BOND-ORDER EXPANSION: LIMITS, SCALING AND RING TERMS FOR AN FCC BOND

Problem. Sites i and j of a lattice carry one orbital each. All sites and all nearest-neighbour bonds are equivalent, the on-site energy is zero, and the hopping h is negative. Find the first three coefficients of the bond-order expansion, their dependence on filling and on the rings through the bond, and the crossovers between the terms. Evaluate them for the fcc lattice, in a one-orbital model of an Al or Cu wiring metal.

Conventions. H is real and symmetric. μₙ = ⟨i|Hⁿ|i⟩ and ζₙ = ⟨i|Hⁿ|j⟩, so μ₁ = 0 and ζ₁ = h. The filling f is the occupation per spin, with 0 ≤ f ≤ 1. The bond order is Θ = 2ρ, where ρ is the density-matrix element between i and j for one spin. The bond energy is 2hΘ, so positive Θ means bonding. The temperature is zero.

(a) Expansion coefficients

Start a Lanczos chain from |u⟩ = (|i⟩ + e^(iθ)|j⟩)/√2 and put λ = cos θ. Its moments are μₙ + λζₙ, and its Green function is G₀₀ = Gᵢᵢ + λGᵢⱼ. Hence Gᵢⱼ is the derivative of G₀₀ with respect to λ. Write δ for this derivative at λ = 0.

For a chain with moments Mₙ,

a₀ = M₁,  b₁² = M₂ − M₁²,  a₁ = (M₃ − 2M₁M₂ + M₁³)/b₁².

Insert Mₙ = μₙ + λζₙ and differentiate at λ = 0 with μ₁ = 0:

δa₀ = ζ₁
δb₁ = ζ₂/(2b₁),  b₁ = √μ₂
δa₁ = ζ₃/μ₂ − 2ζ₁ − μ₃ζ₂/μ₂²

From dG = G(dH)G, the terms up to a₁ are

Gᵢⱼ ≈ G₀₀² δa₀ + 2G₀₀G₀₁ δb₁ + G₀₁² δa₁.

Premise of the closure: the Green functions on the right belong to a fixed symmetric reference chain, with every aₙ = 0 and every bₙ = b = √μ₂. Terms beyond δa₁ are dropped. Part (f) tests the fixed reference.

(b) Dimensional analysis

μₙ and ζₙ have the dimension (energy)ⁿ. Θ is dimensionless, so it depends on

ζ₁/√μ₂,  ζ₂/μ₂,  ζ₃/μ₂^(3/2),  μ₃/μ₂^(3/2),  c = E_F/(2b).

Now count walks. Let z be the coordination number and t the number of triangles through a bond. Let q be the number of walks i→k→l→j with k ≠ j and l ≠ i, which are the four-membered rings through the bond. There are 2z − 1 further three-step walks from i to j, those with k = j or l = i. Therefore

μ₂ = zh²,  μ₃ = zth³,  ζ₂ = th²,  ζ₃ = (2z − 1 + q)h³,

δa₁ = h(q − 1 − t²)/z.

The hopping cancels from Θ, which is a function of z, t, q and f. The bond energy is proportional to h.

(c) Dependence on filling

Inside the reference band, E = 2b cos φ and G₀ₙ = e^(−i(n+1)φ)/b. A product of Green functions with total phase mφ contributes through

Jₘ = (2/π) ∫ sin(mφ) sin φ dφ,  from φ = arccos c to φ = π.

With s = √(1 − c²),

J₂ = −4s³/(3π)
J₃ = −2s³c/π
J₄ = −8s³(6c² − 1)/(15π)

and the filling is f = J₁ = 1/2 + (arcsin c + cs)/π. Half filling is c = 0.

The density-matrix element is ρ = (h/b)J₂ + (ζ₂/b²)J₃ + (δa₁/b)J₄. With h = −|h| and b = √z |h|,

Θ = [8s³/(3π√z)] · { 1 − (3/2)(t/√z)c + (2/5)[(q − 1 − t²)/z](6c² − 1) }.

Call the three parts Θ₀, Θ₃ and Θ₄. Their signs give the valence rules at fixed reference:

• The linear triangle term Θ₃ strengthens the bond below half filling (c < 0), weakens it above, and vanishes at half filling.
• The part of Θ₄ proportional to q weakens the bond at half filling. It changes sign at |c| = 1/√6 and strengthens the bond nearer the band edges.
• Triangles also enter Θ₄ through −t². At half filling this quadratic part strengthens the bond, so the vanishing concerns the linear term.

(d) Limits in the filling

Nearly empty band. Put φ = π − ε with small ε. Then f = (2ε³/3π)(1 − ε²/5 + …) and s³ = ε³(1 − ε²/2 + …), which gives

Θ₀ = (4f/√z)[1 − (3/10)(3πf/2)^(2/3) + …].

The curly bracket tends to 1 + 3t/(2√z) + 2(q − 1 − t²)/z. For a nearly full band, replace f by 1 − f and reverse the sign of the term linear in t.

Near half filling. Put x = f − 1/2. Inverting x = (2c/π)(1 − c²/6 + …) gives

Θ₃ = −(2t/z) x [1 − π²x²/3 + …].

The triangle term is thus linear in the departure from half filling, with slope −2t/z. Its largest magnitude follows from d(s³c)/dc = 0, which gives |c| = 1/2 and |Θ₃| = 3√3 t/(4πz).

(e) Limits in z, t and q, and crossovers

Coordination. At fixed t, q and f, large z leaves Θ₀ ∝ z^(−1/2). The relative corrections are of order t/√z from the triangles and (q − 1 − t²)/z from δa₁. Without rings, half filling gives

Θ = [8/(3π√z)] · [1 + 2/(5z)].

Small z meets a bound. The two-site block of the density matrix has eigenvalues f ± ρ, which must lie between 0 and 1. Hence |Θ| ≤ 2 min(f, 1 − f). For z = 1 the formula gives Θ = 1.19 at half filling, above the bound of 1, so the truncated expression is inadmissible there.

Triangles. For small t the first correction is Θ₃/Θ₀ = −3tc/(2√z). The two terms have equal magnitude at

|c| = 2√z/(3t),

which lies inside the band if t > 2√z/3. On the lower side they add; on the upper side they cancel.

Four-membered rings. At half filling their part relative to Θ₀ is −2q/(5z). It is a small correction for q ≪ 5z/2 and reaches the magnitude of Θ₀ at q = 5z/2. The complete coefficient δa₁ changes sign at q = 1 + t².

(f) Test of the fixed reference

The unperturbed chain has a₁ = μ₃/μ₂ = th, whereas the reference has a₁ = 0. Restore a₁ to first order in the leading term, at fixed E_F. Since the derivative of G₀₀ with respect to a₁ is G₀₁², the change of G₀₀²h is 2h a₁G₀₀G₀₁². This adds

Θ_s = 4(t/z)J₅ = −[8t/(3πz)] s³c(8c² − 3).

The ratio Θ_s/Θ₃ = (2/3)(8c² − 3) contains neither t nor z. It runs from 10/3 at the band edges to −2 at the band centre, so a small t does not make the reference shift small beside the triangle term. Together,

Θ₃ + Θ_s = −[4t/(3πz)] s³c(16c² − 3),

which has the sign of Θ₃ for |c| > √3/4 and the opposite sign for 0 < |c| < √3/4. The valence rule for triangles therefore describes the ring term at fixed reference. It is not a rule for the total change of bond order when triangles are added.

(g) Numbers for the fcc bond

The fcc Bloch energy is hg, with g = 4(cos x cos y + cos y cos z′ + cos z′ cos x), where x, y and z′ are wavevector components times half the cubic lattice constant. Averages of gⁿ over the wavevector give μₙ/hⁿ; averages of gⁿ cos x cos y give ζₙ/hⁿ. The results are

z = 12,  t = 4,  q = 22,
μ₃/h³ = 48,  ζ₃/h³ = 45,  δa₁/h = 0.417.

Crossovers, with fillings taken on the reference chain:

• |Θ₃| = Θ₀ at f = 0.154 and f = 0.846. The required t > 2√z/3 = 2.31 is met.
• The four-ring part changes sign at f = 0.248 and f = 0.752.
• Θ₃ + Θ_s changes sign at f = 0.233, at half filling, and at f = 0.767.
• At half filling, q = 22 compares with the crossover value 5z/2 = 30.

Bond orders at five chosen fillings. The sum is Θ₀ + Θ₃ + Θ₄; Θ_s is listed separately because it lies outside the fixed-reference closure.

f = 0.25:  Θ₀ = 0.188;  Θ₃ = 0.131;  Θ₄ = -0.0007;  sum = 0.318;  Θ_s = -0.148
f = 0.375:  Θ₀ = 0.231;  Θ₃ = 0.079;  Θ₄ = -0.0295;  sum = 0.280;  Θ_s = -0.142
f = 1/2:  Θ₀ = 0.245;  Θ₃ = 0;  Θ₄ = -0.0408;  sum = 0.204;  Θ_s = 0
f = 0.625:  Θ₀ = 0.231;  Θ₃ = -0.079;  Θ₄ = -0.0295;  sum = 0.122;  Θ_s = 0.142
f = 0.750:  Θ₀ = 0.188;  Θ₃ = -0.131;  Θ₄ = -0.0007;  sum = 0.056;  Θ_s = 0.148

At half filling the bracket splits into 1 from the direct bond, −0.733 from four-membered rings, 0.533 from the quadratic triangle part, and 0.0333 from the remaining three-step walks and the −2ζ₁ term of δa₁ together.

Low-filling limit. At the lower band edge the sum gives ρ/f → 2.06, above the bound of 1. It meets the bound at f = 0.138. The five listed fillings satisfy |Θ| ≤ 2 min(f, 1 − f).

Filling f is varied across the reference band for the fcc bond, with z = 12, t = 4 and q = 22 held fixed, and the curves show Θ₀, Θ₃, Θ₄ and their sum. The sum peaks below half filling, where Θ₃ adds to Θ₀, and is much smaller above half filling, where the two largely cancel. To the left of the vertical line at f = 0.138 the sum exceeds the bound 2f and is inadmissible.

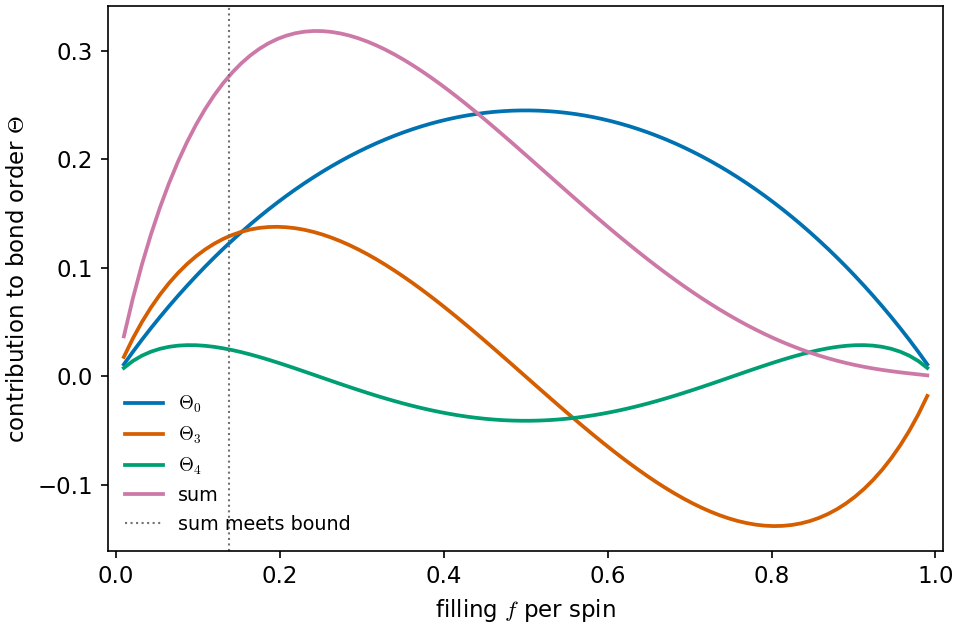

Energy scale. For an assumed |h| = 0.5 eV, the bond energy 2hΘ at half filling is −0.204 eV. At f = 0.375 the linear triangle term contributes −0.0790 eV per bond.

Uniform expansion. Let |h| ∝ R^(−n), with R the bond length and an assumed n = 3. At fixed f, Θ stays unchanged and the bond energy scales as R^(−n). The compiled linear expansion of Cu is 16.5 ppm/K at 293 K (Kaye and Laby Online). Applied as a constant over a rise of 100 K, it lowers the magnitude of the model's bond energy by 0.493 percent.

Final answer

At fixed symmetric reference,

Θ = [8s³/(3π√z)] · { 1 − (3/2)(t/√z)c + (2/5)[(q − 1 − t²)/z](6c² − 1) },  s² = 1 − c²,

with f = 1/2 + (arcsin c + cs)/π. The linear triangle term is odd about half filling. The four-ring term is even about half filling and weakens the bond there. The values for the fcc bond are those of this one-orbital closure.